# How thick can a selective film get before stray nuclei cover the inhibited surface?

I want to grow aluminium oxide on silicon oxide, cycle by cycle, while the copper beside it stays bare. The copper carries an inhibitor, but nuclei keep appearing on it at random, at some rate per area per cycle, and each of them then spreads. Suppose I can tolerate a small covered fraction $X$ of the copper. How thick can the film on the oxide become? I expected the thickness to be proportional to $X$, but I was told that it goes as a cube root. Where does the cube root come from, and how many cycles does it allow?

## Answer

For small $X$ the thickness limit is

$$h_X\simeq\left(\frac{3GX}{\pi J}\right)^{1/3},$$

where $J$ is the nucleation rate on the copper and $G$ is the growth per cycle. Two of the three powers of $h$ come from the area of a spreading nucleus, and the third comes from the steady arrival of new ones. The problems below build this up from the following premises.

- **Births.** Nuclei appear independently of each other on bare copper, with a constant mean number $J$ per area per cycle.
- **Spreading.** A nucleus starts with zero radius. Its footprint is a disc whose radius grows by $G$ per cycle, and the covered region is the union of all discs.
- **Film.** The film on the silicon oxide starts in the first cycle and thickens by the same $G$ per cycle. Its sideways reach over the copper is at most $G$ per cycle.
- **Coverage.** $\theta(n)$ is the expected covered fraction after $n$ cycles, for copper farther than $Gn$ from the copper's edge. The film does not reach this region, and every disc that could reach it starts on copper.
- **Units.** A cycle is a count, so $G$ is a length and $J$ an inverse area. The count $n$ is treated as continuous except where whole cycles are mentioned.

---

### Problem 1: Births on covered copper

Real nuclei are born on bare copper. Add fictitious nuclei, born at the same rate $J$ on copper that real discs already cover, and let them spread at the same $G$. Show that the covered region does not change.

**Solution.** Let a fictitious nucleus be born at cycle $s$ at the point $Q$. By its definition, $Q$ lies in the disc of some real nucleus, born earlier at cycle $s_0$ with centre $O$. Hence

$$|OQ|\le G(s-s_0).$$

At a later cycle $n$, any point $P$ in the fictitious disc satisfies $|QP|\le G(n-s)$. The triangle inequality gives

$$|OP|\le|OQ|+|QP|\le G(s-s_0)+G(n-s)=G(n-s_0).$$

So $P$ already lies in the real disc around $O$. The fictitious disc adds nothing, at any later cycle.

This step removes a difficulty. With the fictitious nuclei included, births occur at rate $J$ everywhere on the copper, whatever is covered. The birth statistics no longer depend on the coverage that we want to find.

---

### Problem 2: The chance that a point stays bare

Let $E$ be the mean number of nuclei, real and fictitious, whose discs contain a chosen point $P$ after $n$ cycles. Show that $P$ is bare with probability $e^{-E}$.

**Solution.** A nucleus is described by its position and its birth cycle. The pairs (position, birth cycle) whose discs reach $P$ in time form a definite set, and the mean number of nuclei in that set is $E$.

Cut the set into $M$ cells of equal mean number $E/M$. For large $M$, a cell contains a nucleus with probability $E/M$, up to terms that vanish faster than $1/M$. The cells are independent, so the chance that all of them are empty is

$$P_{\text{bare}}=\lim_{M\to\infty}\left(1-\frac{E}{M}\right)^M=e^{-E}.$$

The premises are the same for every point in the region considered. The expected covered fraction is therefore

$$\theta=1-e^{-E}.$$

Overlap between discs is included here: $E$ counts a doubly covered point twice, while $\theta$ counts it once.

---

### Problem 3: The mean number of discs over a point

Calculate $E$ after $n$ cycles, and from it the coverage.

**Solution.** A nucleus born at cycle $s$ has radius $G(n-s)$ at cycle $n$. It covers $P$ if it was born within that distance of $P$, which is an area $\pi G^2(n-s)^2$. Summing over birth cycles,

$$E=\int_0^n J\,\pi G^2(n-s)^2\,ds=\frac{\pi JG^2n^3}{3}.$$

The same count can be made in the other order. A nucleus at distance $r$ from $P$ must be born before cycle $n-r/G$ to arrive in time. Rings of circumference $2\pi r$ then give

$$E=\int_0^{Gn}2\pi r\,J\left(n-\frac rG\right)dr=\pi JG^2n^3-\frac{2\pi JG^2n^3}{3}=\frac{\pi JG^2n^3}{3}.$$

Both orders measure a cone with base area $\pi G^2n^2$ and height $n$, which explains the factor $1/3$. With Problem 2,

$$\boxed{\theta(n)=1-\exp\left(-\frac{\pi JG^2n^3}{3}\right)}$$

Its slope is

$$\frac{d\theta}{dn}=(1-\theta)\,\pi JG^2n^2.$$

The coverage therefore starts with zero slope: at first there are few nuclei, and they are small.

---

### Problem 4: Which nuclei contribute most?

What share of $E$ comes from nuclei born in the first fraction $f$ of the run? What is the mean footprint of a nucleus at the end, if overlaps are ignored?

**Solution.** Set $s=nu$, so that $u$ runs from 0 to 1. The share of the early births is

$$\frac{\int_0^f(1-u)^2du}{\int_0^1(1-u)^2du}=1-(1-f)^3.$$

It reaches one half at $f=1-2^{-1/3}$, which is 20.6 % of the run. The nuclei born in this opening part contribute as much to $E$ as all later ones together.

The number of births per area, fictitious ones included, is $Jn$. Dividing $E$ by it gives the mean footprint

$$\bar a=\frac{E}{Jn}=\frac{\pi G^2n^2}{3},$$

one third of the footprint of a nucleus born at the very start.

---

### Problem 5: Cycles come in whole numbers

The integral in Problem 3 treats the cycle count as continuous. Replace it by a sum over whole cycles and find how much the moment of birth within a cycle can matter.

**Solution.** Let the nuclei of cycle $k$ all be born after a fraction $u$ of that cycle. At the end of cycle $n$ their radius is $G(n-k+1-u)$, and

$$E=\pi JG^2S_u,\qquad S_u=\sum_{k=1}^n(n-k+1-u)^2.$$

Three choices of $u$ give

| Birth within the cycle | $S_u$ |
|---|---|
| start, $u=0$ | $\dfrac{n^3}{3}+\dfrac{n^2}{2}+\dfrac n6$ |
| middle, $u=\tfrac12$ | $\dfrac{n^3}{3}-\dfrac{n}{12}$ |
| end, $u=1$ | $\dfrac{n^3}{3}-\dfrac{n^2}{2}+\dfrac n6$ |

Births in the middle of each cycle reproduce the continuous result up to a relative shortfall of $1/(4n^2)$. Births spread evenly over each cycle reproduce it fully, because averaging over $u$ turns the sum back into the integral.

Every term of $S_u$ decreases as $u$ grows from 0 to 1. The first row is thus an upper bound for any timing within the cycle:

$$E\le\pi JG^2\,\frac{n(n+1)(2n+1)}{6}.$$

This bound will serve as a safety check on the final cycle count.

---

### Problem 6: From allowed coverage to allowed cycles

Find the number of cycles at which the coverage reaches $X$. Simplify it for small $X$, and decide whether the simplification errs on the safe side.

**Solution.** Setting $\theta(n)=X$ in the boxed law and taking the logarithm gives

$$\frac{\pi JG^2n^3}{3}=-\ln(1-X),\qquad n=\left[\frac{-3\ln(1-X)}{\pi JG^2}\right]^{1/3}.$$

For small $X$, $-\ln(1-X)=X+X^2/2+\dots$, and the leading term yields

$$n_X=\left(\frac{3X}{\pi JG^2}\right)^{1/3}.$$

To see the direction of the error, write

$$-\ln(1-X)=\int_0^X\frac{du}{1-u}>X\qquad(0<X<1).$$

The short formula therefore allows slightly fewer cycles than the full one. The coverage at $n_X$ is $1-e^{-X}$, which lies below $X$. The ratio of the two cycle counts is

$$\frac{n}{n_X}=\left[\frac{-\ln(1-X)}{X}\right]^{1/3}=1+\frac X6+O(X^2).$$

The cube root has reduced the first-order correction from $X/2$ to $X/6$.

---

### Problem 7: The thickness limit

Turn the cycle limit into a thickness limit for the film on the growth surface. What changes if the film thickens by $G_f$ per cycle while the stray nuclei spread by a different amount $G$? What if all nuclei are present from the start?

**Solution.** With equal rates, the film thickness after $n_X$ cycles is

$$h_X=Gn_X=\left(\frac{3G^3X}{\pi JG^2}\right)^{1/3},$$

so that

$$\boxed{h_X=\left(\frac{3GX}{\pi J}\right)^{1/3}}$$

The quantity $GX/J$ is a length times an area, so its cube root is a length. The thickness $h_X$ is also the radius of a disc born at the very start, since both have grown by $G$ for $n_X$ cycles.

**Scaling.** Doubling $h_X$ at fixed $G$ and $X$ requires an eightfold lower $J$. Allowing eight times the coverage also doubles it, as long as $X$ stays small.

**Unequal rates.** The cycle limit contains the spreading rate $G$, and the film converts cycles into thickness at the rate $G_f$:

$$h_X=G_fn_X=\frac{G_f}{G}\left(\frac{3GX}{\pi J}\right)^{1/3}.$$

At fixed $G_f$ this falls as $G^{-2/3}$, so faster sideways spreading lowers the limit.

**All nuclei present at the start.** Let their density be $N_0$, with no later births. Then $E=N_0\pi G^2n^2=\pi N_0h^2$, and for small $X$

$$h=\left(\frac{X}{\pi N_0}\right)^{1/2}.$$

This is a square root. Continuous nucleation supplies the extra factor of $n$ in $E$ and turns it into a cube root.

---

### Problem 8: Aluminium oxide on silicon oxide beside inhibited copper

Take a model of this stack with an assumed growth of $G=$ 0.1 nm per cycle, both for the film and for the spreading of stray nuclei. Assume a nucleation rate of $J=$ 10⁸ cm$^{-2}$ per cycle on the inhibited copper. The allowed coverage is $X=$ 1 %.

1. Find the thickness limit and the largest permitted whole number of cycles.
2. Check that this number is safe for any moment of birth within a cycle.
3. Find the nucleation rate that a film of 20 nm would require.

**Solution.**

**1. Limit.** The boxed formula gives

$$h_X=\left(\frac{3GX}{\pi J}\right)^{1/3}=\text{9.85 nm},$$

which corresponds to $n_X=h_X/G=$ 98.5 cycles. The full logarithm of Problem 6 gives 98.6 cycles. Rounded down, both allow 98 whole cycles, or a film of 9.80 nm.

The coverage law confirms the count. After 98 cycles the coverage is 0.981 %, and one further cycle brings it to 1.01 %, above the allowance.

**2. Timing within the cycle.** Inserting the upper bound of Problem 5 into $\theta=1-e^{-E}$ gives a coverage of at most 0.9958 %. This is still below 1 %, so the count of 98 cycles is safe for any timing within the cycle.

**3. A thicker film.** Since $G^2n^3=h^3/G$, the coverage can be written in terms of film thickness:

$$\theta=1-\exp\left(-\frac{\pi Jh^3}{3G}\right).$$

At the original nucleation rate, a film of 20 nm would come with a copper coverage of 8.04 %. Solving the thickness limit for $J$ instead gives

$$J=\frac{3GX}{\pi h^3},$$

or 1.19 × 10⁷ cm$^{-2}$ per cycle. The inhibitor would have to suppress nucleation by a further factor of 8.38.

The next table shows the dependence on $J$ for the same $G$ and $X$, with two more assumed rates.

| $J$ (cm$^{-2}$ per cycle) | $n_X$ (cycles) | $h_X$ (nm) |
|---|---|---|
| 10⁷ | 212 | 21.2 |
| 10⁸ | 98.5 | 9.85 |
| 10⁹ | 45.7 | 4.57 |

Each tenfold reduction of $J$ multiplies the permitted thickness by $10^{1/3}$, which is 2.15. These thicknesses belong to the model with its assumed $G$ and $J$. For another pair of rates, the boxed formula of Problem 7 gives the new limit directly.

The plot below shows the covered fraction of the copper against the film thickness for the three nucleation rates of the table, with $G$ fixed at 0.1 nm per cycle. The curves cross the allowed coverage of 1 % at about 4.6, 9.8 and 21 nm, from the highest rate to the lowest.

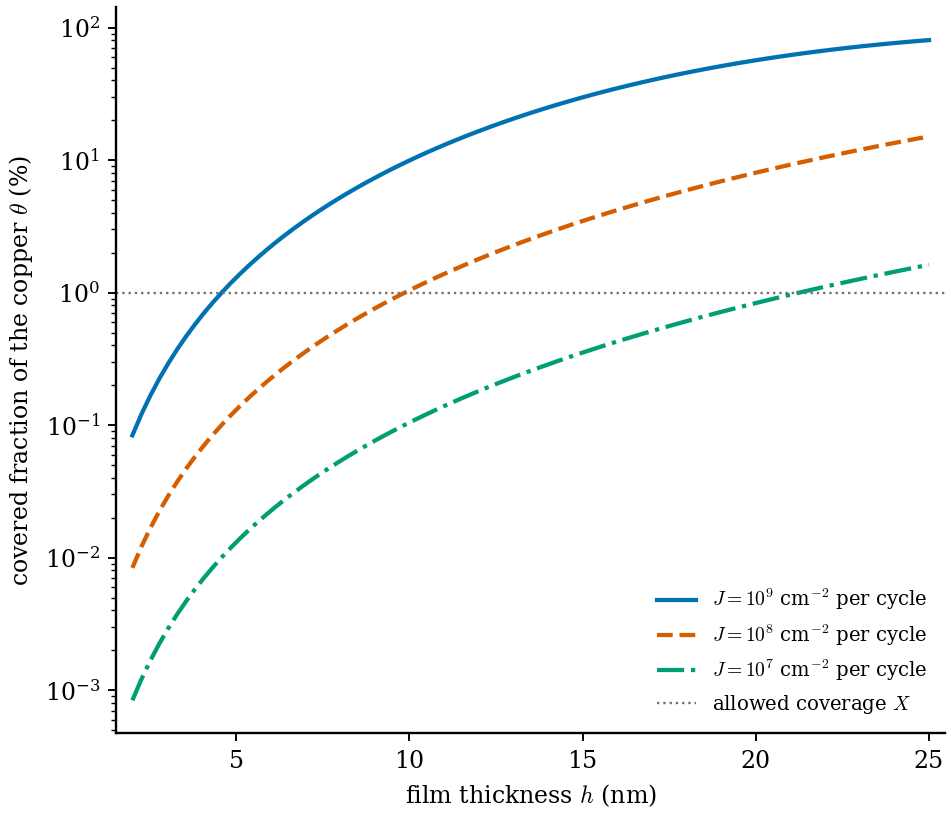

